\paragraph{What the ratio compares.}
In a zinc blende crystal the long-wave optical phonons scatter light through a Raman tensor with one constant, $d_{\mathrm{TO}}$ for transverse and $d_{\mathrm{LO}}$ for longitudinal modes. The result derived here is
\begin{equation}
\frac{d_{\mathrm{LO}}}{d_{\mathrm{TO}}}=1-\frac{\omega_{\mathrm{LO}}^2-\omega_{\mathrm{TO}}^2}{C\,\omega_{\mathrm{TO}}^2},
\label{fh-result}
\end{equation}
where $C$ is the Faust--Henry coefficient defined in (\ref{fh-C}). The premises are: a harmonic, undamped lattice with point group $T_d$; no free carriers; a phonon wavelength much longer than the lattice constant; a laser below the band gap, with real response coefficients that are the same for both phonon lines. SI units are used, and $\mathbf E$ is the macroscopic field at the phonon frequency.

\paragraph{Why the same charge appears twice.}
Let $\mathbf u$ be the displacement of the cation sublattice minus that of the anion sublattice, $\mu$ the reduced mass of an ion pair and $N$ the number of pairs per volume. To second order, the potential per volume at given $\mathbf u$ and $\mathbf E$ is
\begin{equation}
\Phi=\tfrac12N\mu\omega_{\mathrm{TO}}^2u^2-Ne^*\,\mathbf u\cdot\mathbf E-\tfrac12\varepsilon_0(\varepsilon_\infty-1)E^2 .
\label{fh-phi}
\end{equation}
Each coefficient is a scalar, because $\mathbf u$ and $\mathbf E$ both transform as the irreducible representation $T_2$, and one invariant bilinear form exists between two copies of it. The force on a pair is $-N^{-1}\partial\Phi/\partial\mathbf u$ and the polarisation is $-\partial\Phi/\partial\mathbf E$. Hence
\begin{equation}
\mu\ddot{\mathbf u}=-\mu\omega_{\mathrm{TO}}^2\mathbf u+e^*\mathbf E,
\qquad
\mathbf P=Ne^*\mathbf u+\varepsilon_0(\varepsilon_\infty-1)\mathbf E .
\label{fh-motion}
\end{equation}
The charge $e^*$ in the force equals the charge in the polarisation, since both are the mixed derivative of $\Phi$. The first equation also shows that $\omega_{\mathrm{TO}}$ is the frequency at $\mathbf E=0$.

\paragraph{Why one constant fixes each tensor.}
Light is scattered by the change $\delta\chi_{ij}$ of the optical susceptibility. Its part linear in a polar vector $\mathbf w$ is $t_{ijk}w_k$, with $i,j,k$ along the cubic axes. Under the twofold rotation about $z$, a component is multiplied by $(-1)^{n_x+n_y}$, where $n_x,n_y,n_z$ count how often each axis occurs among its indices. Invariance under the three twofold rotations requires $n_x$, $n_y$ and $n_z$ to have equal parity. Their sum is 3, so all are odd, and each equals 1. The threefold rotation about $[111]$ makes the cyclic permutations of $t_{xyz}$ equal, and the mirror that exchanges $x$ and $y$ makes $t_{xyz}=t_{yxz}$. All six surviving components are therefore equal:
\begin{equation}
t_{ijk}=t\,|\epsilon_{ijk}| ,
\label{fh-tensor}
\end{equation}
with $\epsilon_{ijk}$ the permutation symbol. The displacement and the field are both polar vectors, so (\ref{fh-tensor}) holds for each, with its own constant:
\begin{equation}
\delta\chi_{ij}=|\epsilon_{ijk}|\,(a\,u_k+b\,E_k).
\label{fh-chi}
\end{equation}
Here $a$ is the derivative with respect to displacement at zero field, and $b$ is the derivative with respect to field at fixed ions, the electronic electro-optic term. Symmetry gives both terms the same matrix form and leaves the ratio $a/b$ free.

\paragraph{Which field accompanies the longitudinal mode.}
Take a plane wave with unit wave vector $\hat{\mathbf q}$ and $\mathbf u\parallel\hat{\mathbf q}$. By (\ref{fh-motion}) the vectors $\mathbf E$, $\mathbf P$ and $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$ then lie along $\hat{\mathbf q}$ as well. Without free charge $\hat{\mathbf q}\cdot\mathbf D=0$, so $\mathbf D$ itself vanishes:
\begin{equation}
0=\varepsilon_0\varepsilon_\infty\mathbf E+Ne^*\mathbf u
\quad\Longrightarrow\quad
\mathbf E=-\frac{Ne^*}{\varepsilon_0\varepsilon_\infty}\,\mathbf u .
\label{fh-field}
\end{equation}
Insertion into the equation of motion gives $\ddot{\mathbf u}=-\omega_{\mathrm{LO}}^2\mathbf u$ with
\begin{equation}
\omega_{\mathrm{LO}}^2=\omega_{\mathrm{TO}}^2+\frac{Ne^{*2}}{\varepsilon_0\varepsilon_\infty\mu}.
\label{fh-lo}
\end{equation}
The unknowns $N$ and $\varepsilon_\infty$ can now be removed from the field. Multiplying (\ref{fh-lo}) by $\mu/e^*$ and comparing with (\ref{fh-field}) yields
\begin{equation}
\mathbf E=-\frac{\mu(\omega_{\mathrm{LO}}^2-\omega_{\mathrm{TO}}^2)}{e^*}\,\mathbf u .
\label{fh-field2}
\end{equation}

\paragraph{Why the transverse mode is taken without a field.}
For $\mathbf u\perp\hat{\mathbf q}$ the wave equation $q^2\mathbf E=(\omega^2/c^2)(\varepsilon_\infty\mathbf E+Ne^*\mathbf u/\varepsilon_0)$ gives
\begin{equation}
\mathbf E=\eta\,\frac{Ne^*}{\varepsilon_0\varepsilon_\infty}\,\mathbf u,
\qquad
\eta=\frac{\varepsilon_\infty\omega^2}{c^2q^2-\varepsilon_\infty\omega^2}.
\label{fh-eta}
\end{equation}
Let the laser frequency be $\omega_i$ and the scattered frequency $\omega_s=\omega_i-\omega$. In backscattering, with the refractive index of both photons assumed to be $\sqrt{\varepsilon_\infty}$, momentum conservation gives $cq=\sqrt{\varepsilon_\infty}\,(\omega_i+\omega_s)$. The denominator in (\ref{fh-eta}) becomes $4\varepsilon_\infty\omega_i\omega_s$, and
\begin{equation}
\eta=\frac{\omega^2}{4\omega_i(\omega_i-\omega)} .
\label{fh-eta2}
\end{equation}
The equation of motion shifts the transverse frequency to $\omega^2=\omega_{\mathrm{TO}}^2-\eta(\omega_{\mathrm{LO}}^2-\omega_{\mathrm{TO}}^2)$. This lies below $\omega_{\mathrm{TO}}^2$, because $\eta>0$. Since (\ref{fh-eta2}) grows with $\omega$, its value at $\omega_{\mathrm{TO}}$ is an upper bound for $\eta$. The constant $d_{\mathrm{TO}}$ is defined in the limit $\eta\to0$, where the field vanishes and (\ref{fh-chi}) leaves
\begin{equation}
d_{\mathrm{TO}}=a .
\label{fh-dto}
\end{equation}

\paragraph{What the coefficient $C$ means, and why its sign is safe.}
Apply a static field to a crystal held at fixed strain. The equation of motion gives $\mathbf u=e^*\mathbf E/(\mu\omega_{\mathrm{TO}}^2)$, and (\ref{fh-chi}) becomes
\begin{equation}
\delta\chi_{ij}=|\epsilon_{ijk}|\,b\,(1+C)\,E_k,
\qquad
C=\frac{a\,e^*}{b\,\mu\,\omega_{\mathrm{TO}}^2}.
\label{fh-C}
\end{equation}
Thus $C$ is the ionic part of the clamped linear electro-optic response divided by its electronic part. If $\mathbf u$ is defined with the opposite sign, $a$ and $e^*$ both change sign and $C$ stays the same. If the crystal axes are turned by a quarter turn about $z$, $a$ and $b$ both change sign, and again $C$ stays the same.

\paragraph{The step to the tensor ratio.}
For the longitudinal mode, insert (\ref{fh-field2}) into (\ref{fh-chi}). The factor that multiplies $|\epsilon_{ijk}|u_k$ is
\begin{equation}
d_{\mathrm{LO}}=a-\frac{b\,\mu\,(\omega_{\mathrm{LO}}^2-\omega_{\mathrm{TO}}^2)}{e^*} .
\label{fh-dlo}
\end{equation}
Division by $d_{\mathrm{TO}}=a$ and use of $b\mu/(a e^*)=1/(C\omega_{\mathrm{TO}}^2)$ from (\ref{fh-C}) give (\ref{fh-result}). With the abbreviations
\begin{equation}
\Delta=\frac{\omega_{\mathrm{LO}}^2}{\omega_{\mathrm{TO}}^2}-1,
\qquad
r=\frac{d_{\mathrm{LO}}}{d_{\mathrm{TO}}}=1-\frac{\Delta}{C},
\label{fh-r}
\end{equation}
a negative $C$ makes $r>1$, a positive $C$ makes $r<1$, and the longitudinal scattering vanishes at $C=\Delta$. The same substitution in (\ref{fh-eta}) shows that a finite $\eta$ multiplies the transverse constant by $1+\eta\Delta/C$.

\paragraph{How one $T_2$ triplet can have two constants.}
At zero field the three optical modes form one triplet, and (\ref{fh-tensor}) allows it one constant. The field in (\ref{fh-field2}) depends on the direction of $\mathbf q$. For a displacement of any direction, with the transverse field set to zero, the tensor is
\begin{equation}
t_{ijk}(\hat{\mathbf q})=a\,|\epsilon_{ijk}|-\frac{b\,\mu\,(\omega_{\mathrm{LO}}^2-\omega_{\mathrm{TO}}^2)}{e^*}\,|\epsilon_{ijl}|\,\hat q_l\hat q_k .
\label{fh-q}
\end{equation}
It is invariant when an operation of $T_d$ acts on the indices and on $\hat{\mathbf q}$ together. For $\hat{\mathbf q}\parallel[111]$ the operations which leave $\hat{\mathbf q}$ unchanged form $C_{3v}$, and $T_2$ splits into $A_1$ (longitudinal) and $E$ (transverse). Two different representations carry independent constants, so $d_{\mathrm{LO}}\neq d_{\mathrm{TO}}$ does not contradict the symmetry.

\paragraph{Why the longitudinal amplitude has the same mass.}
The intensity needs the quantum amplitude of $\mathbf u$, and the longitudinal mode also stores field energy. From (\ref{fh-motion}), the energy density
\begin{equation}
w=\tfrac12N\mu(\dot u^2+\omega_{\mathrm{TO}}^2u^2)+\tfrac12\varepsilon_0\varepsilon_\infty E^2
\label{fh-w}
\end{equation}
obeys $\dot w=\mathbf E\cdot\dot{\mathbf D}$, which is zero for $\mathbf D=0$. With (\ref{fh-field}) the last term equals $\tfrac12N\mu(\omega_{\mathrm{LO}}^2-\omega_{\mathrm{TO}}^2)u^2$, so that
\begin{equation}
w=\tfrac12N\mu(\dot u^2+\omega_{\mathrm{LO}}^2u^2).
\label{fh-w2}
\end{equation}
The field changes the spring constant and leaves the mass $\mu$ untouched. In a crystal of $M$ ion pairs, creating a phonon of frequency $\omega$ in a mode with thermal occupation $n(\omega)$ therefore has the mean squared matrix element
\begin{equation}
\langle|u_{\mathbf q}|^2\rangle=\frac{\hbar}{2M\mu\,\omega}\,[n(\omega)+1],
\qquad
n(\omega)=\frac{1}{e^{\hbar\omega/k_BT}-1},
\label{fh-amp}
\end{equation}
with $\omega=\omega_{\mathrm{LO}}$ or $\omega=\omega_{\mathrm{TO}}$.

\paragraph{Which factors enter the Stokes intensity.}
The incident field and $\delta\chi$ create a polarisation that oscillates at $\omega_s$. The power radiated by an oscillating dipole at fixed refractive index is proportional to $\omega_s^4$ times its squared amplitude. For unit polarisation vectors $\mathbf e_i$ and $\mathbf e_s$ and a phonon polarised along the unit vector $\hat{\mathbf w}$, the Stokes power per solid angle is thus
\begin{equation}
I\propto\omega_s^4\,\frac{n(\omega)+1}{\omega}\,d^{\,2}\,(\mathbf v\cdot\hat{\mathbf w})^2,
\qquad
v_k=|\epsilon_{ijk}|\,e_{s,i}\,e_{i,j}.
\label{fh-I}
\end{equation}
If photons are counted instead of power, division by $\hbar\omega_s$ turns the fourth power into the third.

\paragraph{A geometry that shows both lines.}
Choose backscattering at normal incidence on a $(111)$ face with parallel polarisations $\mathbf e_i=\mathbf e_s=\mathbf e$. Then $\mathbf v=2(e_ye_z,\,e_ze_x,\,e_xe_y)$. Since $\mathbf e\perp[111]$, the sum $e_x+e_y+e_z$ is zero. Squaring it and using $|\mathbf e|=1$ gives $e_xe_y+e_ye_z+e_ze_x=-\tfrac12$, hence
\begin{equation}
(\mathbf v\cdot\hat{\mathbf q})^2=\Bigl(\frac{-1}{\sqrt3}\Bigr)^2=\frac13 .
\label{fh-gl}
\end{equation}
Squaring the sum of products leaves cross terms $2e_xe_ye_z(e_x+e_y+e_z)=0$, so the sum of the squared products is $\tfrac14$ and $|\mathbf v|^2=1$. The two transverse modes are independent and their intensities add, which gives them the weight $1-\tfrac13=\tfrac23$. These weights hold for any direction of $\mathbf e$ in the face. The intensity ratio is
\begin{equation}
\frac{I_{\mathrm{LO}}}{I_{\mathrm{TO}}}=\frac12
\left(\frac{\omega_i-\omega_{\mathrm{LO}}}{\omega_i-\omega_{\mathrm{TO}}}\right)^{4}
\frac{\omega_{\mathrm{TO}}}{\omega_{\mathrm{LO}}}\,
\frac{n(\omega_{\mathrm{LO}})+1}{n(\omega_{\mathrm{TO}})+1}\;r^2 .
\label{fh-ratio}
\end{equation}

\paragraph{Why an intensity ratio leaves two candidates for $C$.}
Equation (\ref{fh-ratio}) determines $r^2$, and therefore $|r|$. Solving (\ref{fh-r}) for both signs of $r$ gives
\begin{equation}
C=\frac{\Delta}{1-|r|}
\qquad\text{or}\qquad
C=\frac{\Delta}{1+|r|} .
\label{fh-two}
\end{equation}
The second candidate is positive. The first is negative when $|r|>1$, so in that case the sign of $C$ selects between them.

\paragraph{Numbers for InP.}
The compiled wavenumbers are 343.6 cm$^{-1}$ for the LO mode and 307 cm$^{-1}$ for the TO mode (Ioffe Institute). They are listed without a temperature and are used here at 300 K. The laser wavelength is 1064 nm. Its photon energy of 1.17 eV lies below the compiled gap of 1.35 eV (Wing 2021), as the premises require. The Faust--Henry coefficient is an assumed parameter, $C=-0.5$, so the tensor and intensity ratios below belong to this model.

The splitting is $\Delta=0.253$, and (\ref{fh-r}) gives
\begin{equation}
\frac{d_{\mathrm{LO}}}{d_{\mathrm{TO}}}=1-\frac{0.253}{-0.5}=1.51 .
\end{equation}
In (\ref{fh-ratio}) the factor with the fourth power is 0.984, the factor $\omega_{\mathrm{TO}}/\omega_{\mathrm{LO}}$ is 0.893, and the occupation factor is 0.954. The result is
\begin{equation}
\frac{I_{\mathrm{LO}}}{I_{\mathrm{TO}}}=\tfrac12\times 0.984\times 0.893\times 0.954\times(1.51)^2=0.951 .
\end{equation}
With the electro-optic term removed, $b=0$ and $r=1$, the ratio would be 0.419. By the bound on $\eta$, the field of the transverse mode changes $d_{\mathrm{TO}}$ by less than 0.014\,\%. Read backwards through (\ref{fh-two}), the same intensity ratio admits $C=-0.5$ and $C=0.101$; the negative sign selects the first.

The horizontal line at the model's intensity ratio cuts the parabola twice, at the negative and the positive candidate for $C$, on either side of the zero at $C=\Delta$. The curve is (\ref{fh-ratio}) for InP as a function of $1/C$, with the two phonon wavenumbers, the temperature of 300 K and the laser wavelength of 1064 nm held fixed. At $1/C=0$ it passes through the value 0.419 found without the electro-optic term.

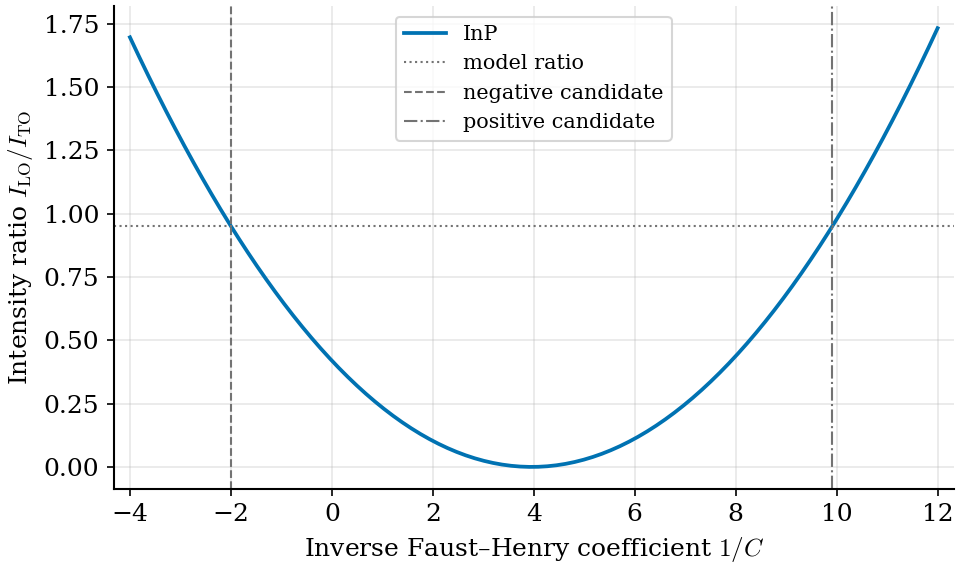

